▸ What is given, what is sought
Model a V³⁺ ion (two d electrons) on a Ga site of GaAs, bonded tetrahedrally to four As. Two splittings, made for this exercise and rounded as calculated data are:
e²: Δe = E(¹E) − E(³A₂) = 1.29 ± 0.02 eV
t₂²: Δt = E(¹T₂) − E(³T₁) = 0.76 ± 0.02 eV
Both are single-configuration energies, without mixing between e², e t₂ and t₂². Their errors are independent. The free-ion Racah parameters B₀ = 0.11 eV and C₀ = 0.45 eV are assumed. Find the d amplitudes λe and λt of the antibonding orbitals, and the orbital factor k within t₂.

▸ Why a fourth power?
Write each orbital as ψ = λd + ligand part, with real, orthonormal ψ. The exchange integral K = ∬ψa(1)ψb(1)ψa(2)ψb(2) e²/(4πε₀r₁₂) contains four orbital factors. Keep the repulsion with all four on V, and leave the d functions as in the free ion. Each factor then supplies one amplitude:
Ke = λe⁴(4B₀ + C₀), Kt = λt⁴(3B₀ + C₀).
An integral with two e and two t₂ factors scales as λe²λt².

▸ From exchange to splittings
Two electrons in different orbitals have energy J + K as a singlet and J − K as a triplet, apart from common one-electron terms. The states ³A₂, ³T₁, ¹T₂ and one component of ¹E have this form, so each splitting is 2K:
Δe = λe⁴(8B₀ + 2C₀), Δt = λt⁴(6B₀ + 2C₀).
For three electrons, one in each t₂ orbital, ⁴A₂ lies at 3J − 3K and ²E at 3J. Hence E(²E) − E(⁴A₂) = λt⁴(9B₀ + 3C₀) in t₂³.

▸ Inversion
λe = [Δe/(8B₀ + 2C₀)]^¼ = 0.923
λt = [Δt/(6B₀ + 2C₀)]^¼ = 0.835

At equal d amplitude λ, the e² splitting exceeds the t₂² splitting only by a factor of 1.14, whereas the given values differ by a factor of 1.70. The curves show both splittings against λ for fixed B₀ = 0.11 eV and C₀ = 0.45 eV, and the horizontal lines mark the given values. Each line meets its own curve at the amplitude found above, which is smaller for t₂ than for e.

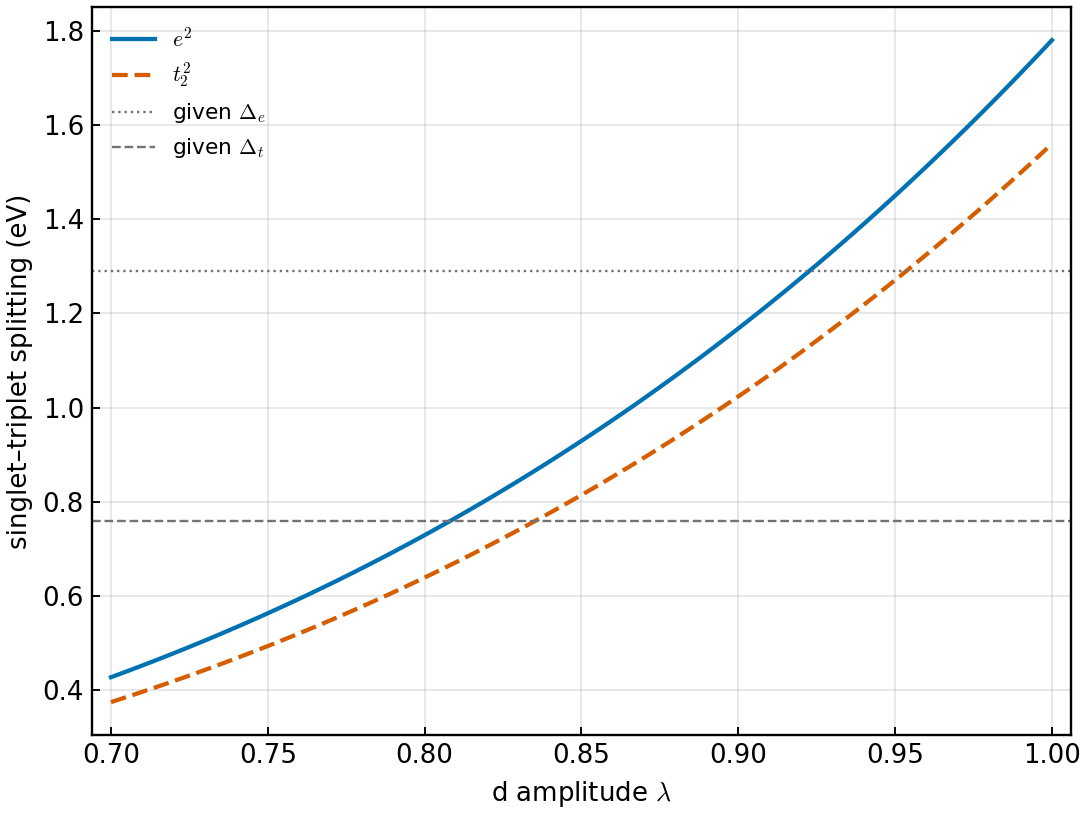

▸ Errors
Differentiating the logarithms at fixed B₀ and C₀ gives, to first order, δλ/λ = ¼ δΔ/Δ. Thus δλe = 0.004 and δλt = 0.005. The difference λe − λt exceeds the sum of these errors. Multiplying both B₀ and C₀ by s multiplies both amplitudes by s^(−¼) and leaves λt/λe unchanged.

▸ Why not one reduced B and C?
Setting Δe = 8B + 2C and Δt = 6B + 2C gives B = (Δe − Δt)/2 = 0.265 eV, larger than B₀, and C = (4Δt − 3Δe)/2 = −0.415 eV. But C is a positive multiple of the Slater integral F⁴, whose integrand is nowhere negative. These data therefore exclude a common pair.

▸ The orbital factor
Define k as the ratio of an orbital-moment element within t₂ to its pure-d value, keeping one-centre terms. Let each As contribute one real σ orbital. Its diagonal moment vanishes, because the operator is Hermitian and purely imaginary. So
k = λt² = 0.698 ± 0.009,
with δk/k = ½ δΔt/Δt.

▸ Where does the other formula come from?
For octahedral, π-bonded t₂g, take ψ = N(d − ηχ) with N²(1 + η²) = 1, neglecting overlap. Each χ holds four ligand p orbitals with coefficients ±½. Two different χ connected by the moment share two ligands, each giving ¼ of the d element with the same sign. Hence k = N²(1 + η²/2) = 1 − N²η²/2.